Cube-root growth of the density of irreversible point islands

STATEMENT

Atoms are deposited at a constant flux F on a flat, initially empty surface. They diffuse with coefficient D, and two atoms that meet form a stable, immobile island. Let n be the density of single adatoms, N the density of islands and θ = Ft the deposited coverage. If adatoms and islands capture diffusing adatoms with the same constant capture number s, then for large 3θ(sD/F)^(1/2)

N³ ≃ 3Fθ/(sD),   (1)

n ≃ F/(sDN) ≃ (F/(sD))^(2/3) (3θ)^(−1/3).   (2)

The sign ≃ means that the ratio of the two sides tends to 1. The island density grows as θ^(1/3), and the adatom density falls as θ^(−1/3).

The law also has explicit error bounds. With

u = (3θ)^(1/3) (sD/F)^(1/6),   (3)

the solution of the full rate equations obeys, at every θ > 0,

1 − 12/u² − 3√2/u³ < N³ / [3Fθ/(sD)] < 1.   (4)

The cube-root law is thus an upper bound on N, and the lower bound closes up to it as u grows.

UNITS AND PREMISES

Lattice units are used. The densities n and N are numbers per adsorption site, so they have no dimension. The flux F is the number of atoms arriving per site and second, and θ is in monolayers. D is the diffusion coefficient divided by the area of a site, so its unit is 1/s. The capture number s is dimensionless.

The premises are:

(a) Atoms neither desorb nor reach steps or other sinks.

(b) The critical size is i = 1: a pair of adatoms is already stable, and no island loses atoms.

(c) Islands do not move. They are points: they cover no sites, receive no atoms directly from the flux and do not merge.

(d) The densities are spatial means, and capture is described by one constant s for every island size and for adatoms.

(e) At t = 0 both n and N are zero.

THE RATE EQUATIONS

By the definition of the capture number, one immobile object captures adatoms at the rate sDn. The N islands per site therefore remove adatoms at the rate sDnN. This process makes islands larger but leaves their number unchanged.

For two adatoms both partners move. Their displacements are independent, so the mean square of the relative displacement is the sum of the two single mean squares, and the relative diffusion coefficient is 2D. One adatom thus meets others at the rate s(2D)n. Multiplication by n counts each pair twice, so the number of meetings per site and second is

½ · n · 2sDn = sDn².

Each meeting creates one island and removes two adatoms. Hence

dn/dt = F − 2sDn² − sDnN,   (5)

dN/dt = sDn².   (6)

Division by F replaces time by coverage. With R = sD/F,

dn/dθ = 1 − 2Rn² − RnN,   dN/dθ = Rn².   (7)

QUASI-STEADY DERIVATION

Suppose that capture by islands balances the flux, while the change of n and the loss by nucleation are left out of the adatom balance. The first equation of (7) becomes

RnN = 1, so n = 1/(RN).   (8)

Nucleation is kept in the second equation, since it is the sole source of islands there. Insertion of (8) gives

dN/dθ = R · 1/(RN)² = 1/(RN²).   (9)

Separation of the variables and integration from N = 0 at θ = 0 yield

R ∫₀ᴺ q² dq = θ, so RN³/3 = θ and N³ = 3θ/R.   (10)

With R = sD/F this is (1). Equation (8) then gives

n = (1/R)(R/(3θ))^(1/3) = R^(−2/3)(3θ)^(−1/3),

which is (2).

Two terms were dropped, and the integration was started at θ = 0, where (8) conflicts with n = 0. The following proof starts from (7) with both terms restored and shows that the result survives.

SCALED EQUATIONS

Define x, y and τ by

n = x/√R,   N = y/√R,   θ = τ/√R.

Then dn/dθ = dx/dτ and dN/dθ = dy/dτ, while Rn² = x² and RnN = xy. With a prime for d/dτ, equations (7) become

x′ = 1 − 2x² − xy,   y′ = x²,   x(0) = y(0) = 0.   (11)

No parameter is left. The variable (3) is u = (3τ)^(1/3), and the laws to be proved are y ≃ u and x ≃ 1/u.

At the start, x′(0) = 1 gives x = τ to leading order, and integration of y′ = τ² gives y = τ³/3. In the original variables, the first islands follow N = Rθ³/3. The cube-root law belongs to the later stage, in which islands dominate the capture.

PROOF OF THE BOUNDS

Step 1: x stays between 0 and 1/√2.

Since x′(0) = 1, x becomes positive at once. To return to zero it would need x′ ≤ 0 at x = 0, but (11) gives x′ = 1 there. Hence x > 0, and y′ = x² makes y positive and increasing for τ > 0. To reach 1/√2 from below, x would need x′ ≥ 0 at that value, but (11) gives x′ = −y/√2 < 0. Hence

0 < x < 1/√2 for τ > 0.   (12)

It follows that y′ < 1/2, so neither variable diverges at finite τ and the solution exists for all τ > 0.

Step 2: the product xy stays below 1.

Let z = xy. The product rule and (11) give

z′ = x′y + xy′ = y(1 − 2x² − z) + x³.   (13)

Initially z = 0. At a first arrival at z = 1, z′ could not be negative. At that point, however, (13) gives

z′ = −2x²y + x³ = x²(x − 2y).

There y = 1/x > √2 by (12), while x < 1/√2, so z′ is negative. This contradiction excludes the arrival, and

xy < 1 for all τ.   (14)

In the original variables, n < F/(sDN).

Step 3: upper bound on the island density.

From y′ = x²,

(y³)′ = 3y²x² = 3(xy)² < 3.

Integration from zero gives

y³ < 3τ = u³.   (15)

This is the right-hand inequality of (4).

Step 4: lower bound on the island density.

Consider the combination

G = y³/3 + 4y + 2x.

Its derivative along the solution is

G′ = y²x² + 4x² + 2(1 − 2x² − xy)
= (xy)² − 2xy + 2
= 1 + (1 − xy)².   (16)

The terms in x² alone have cancelled. By (14) the square is positive, so G′ > 1. Since G(0) = 0, it follows that G > τ, or

y³ + 12y + 6x > 3τ = u³.   (17)

With y < u from (15) and 6x < 6/√2 = 3√2 from (12),

y³ > u³ − 12u − 3√2.

Division by u³ gives the left-hand inequality of (4). Both bounds tend to 1 as u → ∞, so y/u → 1. This proves (1) for the full equations (5) and (6).

PROOF FOR THE ADATOMS

Let v = 1 − xy, which lies between 0 and 1 for τ > 0 by (12) and (14). Equation (13) gives

v′ = −yv + 2x²y − x³.

Since xy < 1, one has 2x²y < 2x < 2/y. Dropping the negative term −x³ leaves

v′ < −yv + 2/y.   (18)

Choose a time τ and let Y be any positive lower bound of y at τ/2. Since y increases, y ≥ Y holds from τ/2 to τ. On that interval (18) implies

v′ < −Yv + 2/Y.

The equation with an equality sign has the solution 2/Y² + C exp(−Yt), where t is the time elapsed since τ/2. Comparison with the solution that starts from v(τ/2) < 1 gives

v(τ) < 2/Y² + exp(−Yτ/2).   (19)

By the result for the islands, Y = y(τ/2) grows without limit. Hence v → 0 and xy → 1. Together with y/u → 1 this gives xu → 1, which is (2).

Equation (19) also bounds n at finite coverage. From x = (1 − v)/y, y < u and xy < 1,

(1 − v)/u < x < 1/y.   (20)

THE FIRST CORRECTION

Identity (16) gives the next term as well. Its integral is

y³/3 + 4y + 2x = τ + K(τ),   K(τ) = ∫₀^τ v² dτ₁,   (21)

where v in the integrand is taken at τ₁. With Y = y(τ/2), which is proportional to τ^(1/3) at late times, (19) shows that v is at most of order τ^(−2/3). Its square is at most of order τ^(−4/3), so K remains bounded. Equation (21) then reads

y³ + 12y = u³ + O(1).

Write y = u − δ. Since u³ − y³ = δ(u² + uy + y²), one has

δ = (12y + O(1))/(u² + uy + y²).

Because y/u → 1, δ is of order 1/u. Thus the numerator is 12u + O(1) and the denominator is 3u² + O(1), which gives δ = 4/u + O(1/u²). Therefore

N = (3Fθ/(sD))^(1/3) [1 − 4/u² + O(1/u³)].   (22)

The correction lowers the island density, in agreement with (15).

CONSEQUENCES

Coverage. To leading order, an eightfold coverage doubles N and halves n. The product nN tends to F/(sD), which does not depend on coverage. The nucleation rate per deposited monolayer is

dN/dθ = Rn² ≃ R^(−1/3)(3θ)^(−2/3),

so nucleation slows down but does not stop within the model.

Flux. At fixed coverage and constant s and D, N is proportional to F^(1/3) and n to F^(2/3).

Temperature. Let D = D₀ exp(−E/(k_BT)), with D₀, E, s and F independent of temperature. At fixed coverage, (1) gives

ln N = constant + E/(3k_BT).

A plot of ln N against 1/(k_BT) has slope E/3. The corresponding slope for ln n is 2E/3, because n varies as D^(−2/3).

Mean size. All deposited atoms are either adatoms or members of islands, so the mean number of atoms in an island is

m = (θ − n)/N.   (23)

In scaled variables this is (τ − x)/y. Since x is bounded and y ≃ u,

m ≃ τ/u = u²/3.

The mean size therefore grows as θ^(2/3): most of the added material enlarges islands, while their number increases more slowly.

NUMERICAL ILLUSTRATION

Consider a model of Al on Al(111) at 60 K and a coverage of 0.01 monolayer. The assumed parameters are a flux F = 0.01 monolayer per second, a capture number s = 3, a diffusion prefactor D₀ = 10¹² 1/s in lattice units and a diffusion barrier E = 0.04 eV.

The diffusion coefficient is

D = D₀ exp(−E/(k_BT)) = 4.37 × 10⁸ 1/s.

This gives R = sD/F = 1.31 × 10¹¹ and, from (3), u = 22.1.

The cube-root law (1) yields

N = (3θ/R)^(1/3) = 6.118 × 10⁻⁵ islands per site,

or one island per 1.63 × 10⁴ sites. The bounds (4) place the solution of the full rate equations between 6.067 × 10⁻⁵ and 6.118 × 10⁻⁵ islands per site. The two leading terms of (22) give 6.068 × 10⁻⁵ islands per site.

For the adatoms, (2) yields

n = 1/(RN) = 1.248 × 10⁻⁷ per site.

The bounds (20), with Y taken from (4) at half the coverage, place n between 1.239 × 10⁻⁷ and 1.258 × 10⁻⁷ per site.

With the leading values of n and N, (23) gives a mean size of 163 atoms per island. These densities and this size are results of the model with its assumed parameters.

The lower bound on the island density closes up to the cube-root law as the coverage grows, and the solution of the full rate equations is confined to the narrowing gap between them. Both bounds from (4) are plotted against θ on logarithmic axes, where the cube-root law is a straight line of slope 1/3. The temperature is held at 60 K, with F = 0.01 monolayer per second, s = 3, D₀ = 10¹² 1/s and E = 0.04 eV.

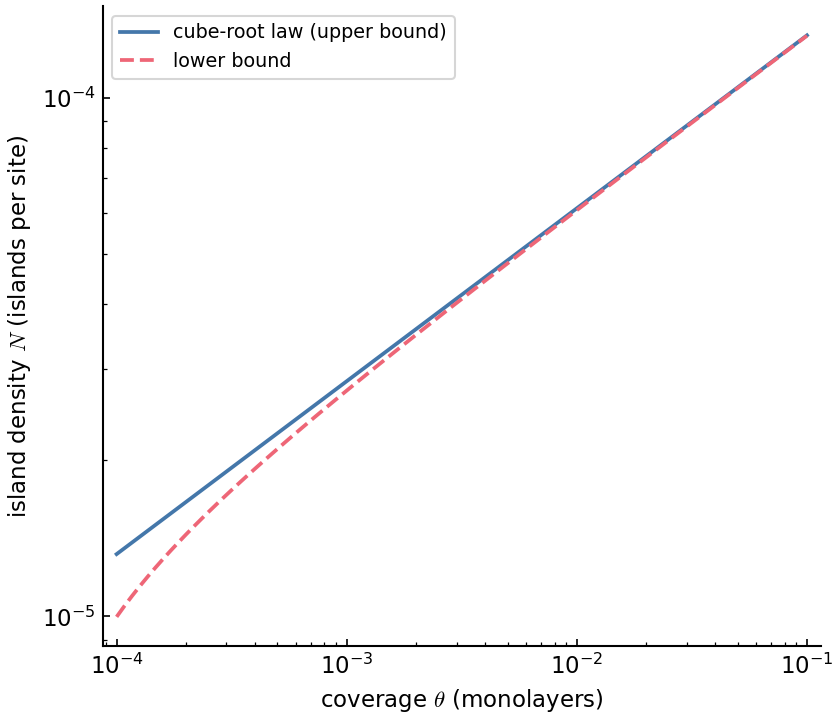

